Why does my kinetically balanced Dirac energy for Ag⁴⁶⁺ fall below the ground state?

I am solving the one-electron Dirac equation for the 1s state of Ag⁴⁶⁺ (Z = 47). My model nucleus is a fixed, uniformly charged sphere with an assumed radius R = 6 fm. With K = Ze²/(4πε₀) = Zαħc, the potential energy is

V = −K(3 − r²/R²)/(2R) for r ≤ R,
V = −K/r for r > R.

Energies exclude the electron rest energy mc² = 510.999 keV. My large component is one function, L = (ζ³/π)^(1/2) exp(−ζr) times a constant unit spinor, with the exponent that minimizes the energy for a point nucleus. The small component S is a multiple of σ·pL, as restricted kinetic balance (RKB) prescribes. Here σ denotes the Pauli matrices and p = −iħ∇.

(a) How much does restricting S lower the energy, and at what order in 1/c?
(b) How large is the lowering for this ion?
(c) How far is the RKB energy from the ground-state energy E_D of the same potential, and can optimizing ζ restore the upper bound?

Answer

The Dirac energy is a minimum over L of a maximum over S. Restricting L raises it and restricting S lowers it, so the two effects have to be calculated separately.

1. The cost of restricting S

Take a normalized L and put u = σ·pL. The Rayleigh quotient of the Dirac Hamiltonian is

ε = [⟨L|V|L⟩ + 2c Re⟨S|u⟩ + ⟨S|V − 2mc²|S⟩]/(1 + ‖S‖²).

For E > −2mc² the function B = 2mc² + E − V is positive, because V ≤ 0. Completing the square gives

(ε − E)(1 + ‖S‖²) = f(E) − ⟨S − cu/B|B|S − cu/B⟩,   (1)

f(E) = ⟨L|V|L⟩ − E + c²⟨u|1/B|u⟩.

For large-component basis functions χᵢ, RKB confines S to the span of the σ·pχᵢ. Let Π project onto this span, so that Πu = u. Take L and S_RKB from the lowest matrix solution with energy E_RKB > −2mc². Its small component satisfies ΠBS_RKB = cu at E = E_RKB, which is the condition for a maximum within the span.

Equation (1) gives f(E_RKB) ≥ 0. Since f decreases strictly to −∞, it has one zero E_max ≥ E_RKB. At E = E_max, equation (1) shows that ε ≤ E_max for every S, with equality at S_max = cu/B. Inserting S_RKB instead, and writing δ = S_max − S_RKB, yields the lowering

Δ = E_max − E_RKB = ⟨δ|B|δ⟩/(1 + ‖S_RKB‖²) ≥ 0.   (2)

The minimax theorem for the Dirac operator applies when −K/r ≤ V ≤ 0 and Zα < 1. It states that the minimum of E_max over all L is E_D. Hence

E_RKB − E_D = G − Δ, with G = E_max − E_D ≥ 0.   (3)

The upper bound fails precisely when Δ > G, and it fails by at most Δ.

2. The order in 1/c

Let c grow with V and the basis fixed. The finite nucleus makes V bounded, so eventually |E − V| ≪ 2mc² everywhere and 1/B can be expanded:

S_max = u/(2mc) + (V − E)u/(4m²c³) + O(c⁻⁵),

S_RKB = u/(2mc) + Π(V − E)u/(4m²c³) + O(c⁻⁵).

The two energies share the same nonrelativistic limit, so their difference affects the remainders alone. The terms in E then cancel because Πu = u, leaving

δ = (1 − Π)Vu/(4m²c³) + O(c⁻⁵).

This is the part of the c⁻³ correction that the basis cannot represent. In (2), B tends to 2mc² and the denominator to 1 at leading order, so Δ ≈ 2mc²‖δ‖². The answer to (a) is

Δ = Δ₄ + O(c⁻⁶), Δ₄ = ‖(1 − Π)Vσ·pL‖²/(8m³c⁴).   (4)

3. The RKB energy of your function

Here u = iħζ(σ·r/r)L, so L and u/(ħζ) have the same normalized density. Write ⟨…⟩ for an average over it. In these two functions the Hamiltonian has diagonal elements ⟨V⟩ and ⟨V⟩ − 2mc² and off-diagonal element ħcζ. Its upper eigenvalue is

E_RKB = ⟨V⟩ + T, T = [m²c⁴ + (ħcζ)²]^(1/2) − mc².

For a point nucleus ⟨V⟩ = −Kζ. Setting the derivative with respect to ζ to zero gives

ζ = Z/(γa₀), γ = (1 − Z²α²)^(1/2) = 0.939344,

where a₀ is the Bohr radius. Thus 1/ζ = 1.058 pm, ħcζ = 186.58 keV and T = 32.996 keV. The minimum is

E_pt = mc²(γ − 1) = -30994.99 eV,

which equals the Dirac 1s energy of a point nucleus. By (3), G and Δ cancel in that case.

The sphere changes V for y = r/R < 1 and adds

η = 4Kζ³R² ∫₀¹ (y − 3y²/2 + y⁴/2) exp(−2ζRy) dy = 0.820 eV.

Therefore E_RKB = E_pt + η = -30994.17 eV.

4. The lowering Δ

Put w = V − ⟨V⟩ and B₀ = 2mc² + T, so that (ħcζ)² = TB₀. At E_max we have B = b − w with b = B₀ + Δ. Because ⟨w⟩ = 0,

⟨1/B⟩ = 1/b + ⟨w²/B⟩/b².

The condition f(E_max) = 0 reads T + Δ = (ħcζ)²⟨1/B⟩, which rearranges to

Δ = (ħcζ)² ⟨w²/(b − w)⟩/[b(b + T)].   (5)

Radial quadrature and iteration from Δ = 0 give the answer to (b):

Δ = 84.03 eV, E_max = -30910.14 eV.

For one basis function (1 − Π)Vu = wu. Quadrature gives ⟨w²⟩^(1/2) = 63.62 keV, so (4) becomes

Δ₄ = (ħcζ)²⟨w²⟩/[8(mc²)³]
= (186.6 keV)² × (63.62 keV)²/[8 × (511.0 keV)³]
= 132.0 eV.

At the physical c, |V(0)|/(2mc²) = 16.6, so the premise of the expansion is not met and Δ must be taken from (5). To display the c⁻⁴ law, replace c by λc in T, B₀ and (5), keeping K, R and ζ fixed:

λ = 1: λ⁴Δ = 84.0 eV, Δ/Δ₄ = 0.6367
λ = 10: λ⁴Δ = 130.7 eV, Δ/Δ₄ = 0.9902
λ = 100: λ⁴Δ = 132.0 eV, Δ/Δ₄ = 0.9999

In each row Δ₄ is evaluated with the scaled c.

5. The ground state of the same potential

Let P/r and Q/r be the large and small radial functions of an s state, with phases chosen so that

P′ − P/r = (2mc² + E − V)Q/(ħc),
Q′ + Q/r = −(E − V)P/(ħc).

Inside the nucleus insert P = Σ Pₙy²ⁿ⁺¹ and Q = Σ Qₙy²ⁿ⁺², summed over n ≥ 0. With g = RE/(ħc) + 3Zα/2, P₀ = 1 and P₋₁ = Q₋₁ = 0, comparing powers gives

(2n + 3)Qₙ = −gPₙ + (Zα/2)Pₙ₋₁,
(2n + 2)Pₙ₊₁ = (g + 2mcR/ħ)Qₙ − (Zα/2)Qₙ₋₁.

Outside, parametrize the energy as E = mc²(ν/μ − 1), with μ = (ν² + Z²α²)^(1/2), and put ρ = 2Zr/(μa₀). Up to a common factor, the decaying Dirac–Coulomb solution is

P = ρ^γ exp(−ρ/2) [U₀ + (μ − 1)U₁],
Q = −[Zα/(μ + ν)] ρ^γ exp(−ρ/2) [U₀ − (μ − 1)U₁],

where Uₖ = U(γ − ν + k, 2γ + 1, ρ) is Tricomi's confluent hypergeometric function.

The point-nucleus ground state has ν = γ. Since V ≥ −K/r, the required solution is the first ν above γ at which Q/P is continuous at R. Numerical matching gives ν − γ = 2.323 × 10⁻⁵, and so

E_D = E_pt + 1.396 eV = -30993.59 eV.

6. The bound failure

For this model nucleus, the imperfect large component costs G = 83.46 eV, while the restricted small component lowers the energy by Δ = 84.03 eV. The answer to (c) is

E_RKB − E_D = G − Δ = -0.58 eV.

The RKB energy lies below the ground state, a failure called prolapse. Reoptimizing ζ for the finite nucleus cannot raise E_RKB, so it cannot restore the bound. By (3), exponent optimization minimizes G − Δ, and it therefore counts a larger small-component defect as a gain on the same footing as a better large component. Maximizing over unrestricted S removes Δ and returns E_max, which is an upper bound to E_D for every ζ.

For which exponents does the bound fail? The plot shows G and Δ against ζ/ζ₀, where ζ₀ = Z/(γa₀) is your exponent, with Z = 47 and R = 6 fm held fixed. The curve of Δ lies above that of G, so that E_RKB < E_D, only within about 0.45% of ζ₀, and minimizing G − Δ leads to the middle of this window.

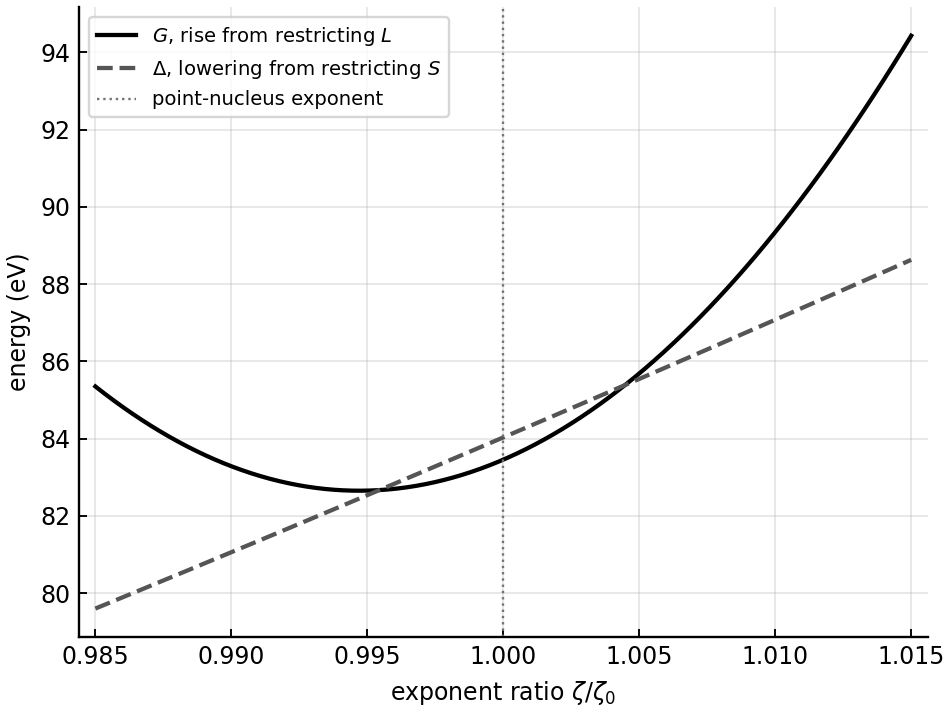

